Dear colleague,

A floating guard ring beside a reverse-biased GaN junction takes a potential between those of the anode and the cathode. How does the voltage $U$ between the main junction and the ring respond when we change one thing: the bias, the doping, the spacing, the permittivity, or the length of the lightly doped region? I shall derive $U$, predict the sign and size of each response by reasoning, and then calculate it.

\paragraph{The model.}
Take a one-sided $p^+n$ junction at $x=0$, with all quantities depending on the single coordinate $x$. The $n$ side has a uniform density $N$ of fully ionised donors and a scalar permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. It is free of carriers for $0<x<W$ and neutral beyond, and it is longer than $W$. The potential $\psi$ is zero on the $p^+$ side and $V$ in the neutral $n$ material. I set the built-in potential to zero, so that $V>0$ is the reverse bias. The ring lies at $x=s$. I take it to be narrow and without net charge, so that it leaves $\psi$ undisturbed and adopts the local value, $U=\psi(s)$.

With $q$ the elementary charge and $k=qN/\varepsilon$, Poisson's equation in the depleted layer is $\psi''=-k$. The field points towards the junction and has magnitude $F=\psi'$, which vanishes at $W$. Hence
\begin{equation}
F(x)=k(W-x),\qquad \psi(x)=k\left(Wx-\frac{x^2}{2}\right).
\label{eq:profile}
\end{equation}
The condition $\psi(W)=V$ fixes the width and the field $F_0$ at the junction:
\begin{equation}
W=\sqrt{\frac{2\varepsilon V}{qN}},\qquad F_0=kW=\sqrt{\frac{2qNV}{\varepsilon}}.
\label{eq:width}
\end{equation}
The depletion edge reaches the ring when $W=s$, at the bias $V_r=qNs^2/(2\varepsilon)$. Below that bias the ring lies in neutral material and $U=V$. For $V\ge V_r$, Eq.~\eqref{eq:profile} gives
\begin{equation}
U=s\sqrt{\frac{2qNV}{\varepsilon}}-\frac{qNs^2}{2\varepsilon}=V\,u\,(2-u),\qquad u=\frac{s}{W}\le 1.
\label{eq:ring}
\end{equation}
The remainder, $V-U=V(1-u)^2$, falls between the ring and the cathode.

\paragraph{The starting point.}
Let $N=5 \times 10^{15}\,\mathrm{cm^{-3}}$, $s=3\,\mu\mathrm{m}$ and $V=1500\,\mathrm{V}$. For the scalar permittivity of the model I take $\varepsilon_r=10.4$, the compiled static value for wurtzite GaN along the $c$ axis (Ioffe Institute). Then $W=18.6\,\mu\mathrm{m}$, $F_0=162\,\mathrm{V}/\mu\mathrm{m}$ and $u=0.162$. The bias exceeds $V_r=39.1\,\mathrm{V}$, so Eq.~\eqref{eq:ring} applies and gives $U=445.5\,\mathrm{V}$, or $29.7\,\%$ of the bias.

\paragraph{Four changes, by reasoning.}
By Eq.~\eqref{eq:profile}, the graph of $F$ against $x$ is a triangle of height $F_0$, base $W$, slope $-k$ and area $V$. The ring voltage is the part of this area between $0$ and $s$. That part is a rectangle of area $A=F_0s$ with a corner of area $B=ks^2/2=V_r$ removed:
\begin{equation}
U=A-B,\qquad A\propto s\sqrt{\frac{NV}{\varepsilon}},\qquad B\propto\frac{Ns^2}{\varepsilon},\qquad \frac{B}{A}=\frac{u}{2}.
\label{eq:areas}
\end{equation}
Here $A=484.7\,\mathrm{V}$, and the corner is less than a tenth of it. The rectangle therefore gives a first estimate of each response, and the corner tells us on which side of the estimate the answer lies. Let us multiply one parameter at a time by $\lambda=1.2$.

\emph{Higher bias.} The slope is fixed and the area grows, so the field line moves upwards parallel to itself and $U$ rises. The rectangle grows by the factor $\sqrt\lambda$, while the corner that we subtract stays as it was. I predict a rise of somewhat more than $9.5\,\%$.

\emph{Higher doping.} The area is fixed and the slope steepens, so the triangle becomes taller and narrower. The ring now lies at a larger fraction $u$ of the base, and its share $u(2-u)$ of the area increases. The rectangle again grows by $\sqrt\lambda$, but the corner grows by the larger factor $\lambda$. I predict a rise of somewhat less than $9.5\,\%$.

\emph{Wider spacing.} The triangle is unchanged, and the area up to the ring gains a strip, so $U$ rises. The field in this strip is lower than the field anywhere between the junction and the old position of the ring. The voltage thus grows less than in proportion to $s$, and I predict a rise of somewhat less than $20.0\,\%$.

\emph{Higher permittivity.} The slope $k$ decreases at fixed area, as it would for lower doping, so $U$ falls. The rectangle is divided by $\sqrt\lambda$ and the corner by $\lambda$, which returns part of the loss. I predict a fall of somewhat less than $8.7\,\%$.

\paragraph{The same changes, by calculation.}
Suppose that a change multiplies $A$ by $a$ and $B$ by $b$. The new ring voltage is $U_1=aA-bB$, and $B/U=u/(2-u)$ gives
\begin{equation}
\frac{U_1}{U}=a+(a-b)\,\frac{u}{2-u},
\label{eq:ratio}
\end{equation}
where $u$ is the value before the change. This holds while the depletion edge still reaches the ring. The largest new value of $s/W$ in the four cases is $\lambda u=0.194$, so the condition is met. In the table, the estimate is the relative change $a-1$ of the rectangle, and the calculated change is $U_1/U-1$ from Eq.~\eqref{eq:ratio}.

\begin{center}
\begin{tabular}{cccccc}
\hline
Raised & $a$ & $b$ & Estimate (\%) & Calculated (\%) & $U_1$ (V)\\
\hline
$V$ & $\lambda^{1/2}$ & $1$ & $9.5$ & $10.4$ & $491.8$\\
$N$ & $\lambda^{1/2}$ & $\lambda$ & $9.5$ & $8.6$ & $483.9$\\
$s$ & $\lambda$ & $\lambda^2$ & $20.0$ & $17.9$ & $525.2$\\
$\varepsilon$ & $\lambda^{-1/2}$ & $\lambda^{-1}$ & $-8.7$ & $-8.0$ & $409.8$\\
\hline
\end{tabular}
\end{center}

Each response has the predicted sign and lies on the predicted side of its estimate, and the spacing has the largest effect of the four. Although a higher bias raises $U$, it lowers the share $U/V$, here from $29.7\,\%$ to $27.3\,\%$.

For infinitesimal changes, define the sensitivity to a parameter $p$ as $S_p=\partial\ln U/\partial\ln p$. Differentiating Eq.~\eqref{eq:ring} gives
\begin{equation}
S_V=\frac{1}{2-u},\qquad S_N=-S_\varepsilon=\frac{1-u}{2-u},\qquad S_s=\frac{2(1-u)}{2-u}.
\label{eq:sens}
\end{equation}
At our starting point $S_V=0.544$, $S_N=0.456$ and $S_s=0.912$. In absolute terms the ring voltage moves by $\partial U/\partial V=u=0.162$ volt per volt of bias, and by $\partial U/\partial s=F(s)=135\,\mathrm{V}$ per micrometre of spacing. The signs in Eq.~\eqref{eq:sens} are the same throughout $0<u<1$. At $u=1$ we have $S_V=1$ and the other three vanish, which joins smoothly to $U=V$ below $V_r$.

Equation~\eqref{eq:ring} can also be written $U=2\sqrt{VV_r}-V_r$, so doping, spacing and permittivity act through the single combination $Ns^2/\varepsilon$. You can therefore cancel the rise of doping by the factor $\lambda$, at every bias, by reducing the spacing to $s/\sqrt\lambda=2.74\,\mu\mathrm{m}$.

\paragraph{A fifth change: a shorter lightly doped region.}
Return to the starting values, but end the lightly doped material at $x=d$, with $s<d<W$, on an $n^+$ region treated as an equipotential at $V$. Here $W$ keeps its value from Eq.~\eqref{eq:width}, and I take $d=9\,\mu\mathrm{m}$.

The boundary cuts off the tail of the field triangle. Since the total area must remain $V$ and the slope must remain $-k$, the lost area is restored by a uniform lift of the field over $0<x<d$. Thus $U$ rises, by the fraction $s/d$ of the lost area. Our $d$ is about half of $W$, so the tail holds about a quarter of the area, and $s/d$ is one third. I predict a rise of about $V/12=125\,\mathrm{V}$.

For the calculation, write $F(x)=F_d-kx$ and require its integral from $0$ to $d$ to equal $V$. This gives
\begin{equation}
F_d=\frac{V}{d}+\frac{kd}{2}=F_0+\frac{k(W-d)^2}{2d}.
\label{eq:lift}
\end{equation}
The field at the boundary, $k(W^2-d^2)/(2d)$, is positive, consistent with depletion of the whole region. Integrating from $0$ to $s$ gives the new ring voltage $U_d$:
\begin{equation}
U_d-U=\frac{s}{d}\,V\left(1-\frac{d}{W}\right)^2.
\label{eq:short}
\end{equation}
The rise is $133\,\mathrm{V}$, within a tenth of the prediction, and it brings the ring to $U_d=578.3\,\mathrm{V}$. The same lift raises the field at the main junction from $162$ to $206\,\mathrm{V}/\mu\mathrm{m}$.

The plot below shows $F(x)$ at the starting point, with $V$, $N$ or $\varepsilon$ alone multiplied by $\lambda=1.2$, and with the lightly doped region ended at $d=9\,\mu\mathrm{m}$. In each case the ring voltage is the area under the curve to the left of the line at $s=3\,\mu\mathrm{m}$, and a wider spacing would move that line to the right. You can see that doping and permittivity tilt the field line at fixed total area, whereas the higher bias and the shorter region lift it parallel to itself, the latter giving the ring the highest voltage of the five curves.

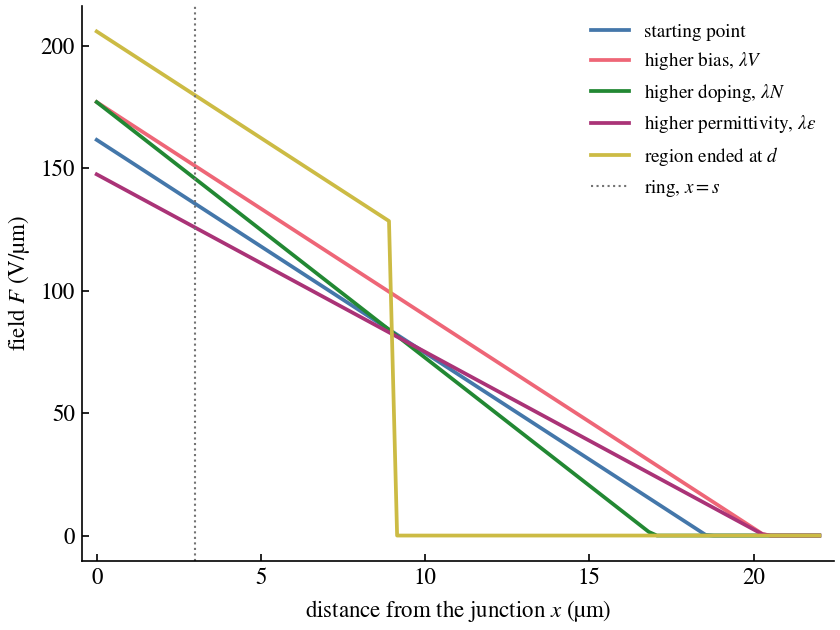

With best regards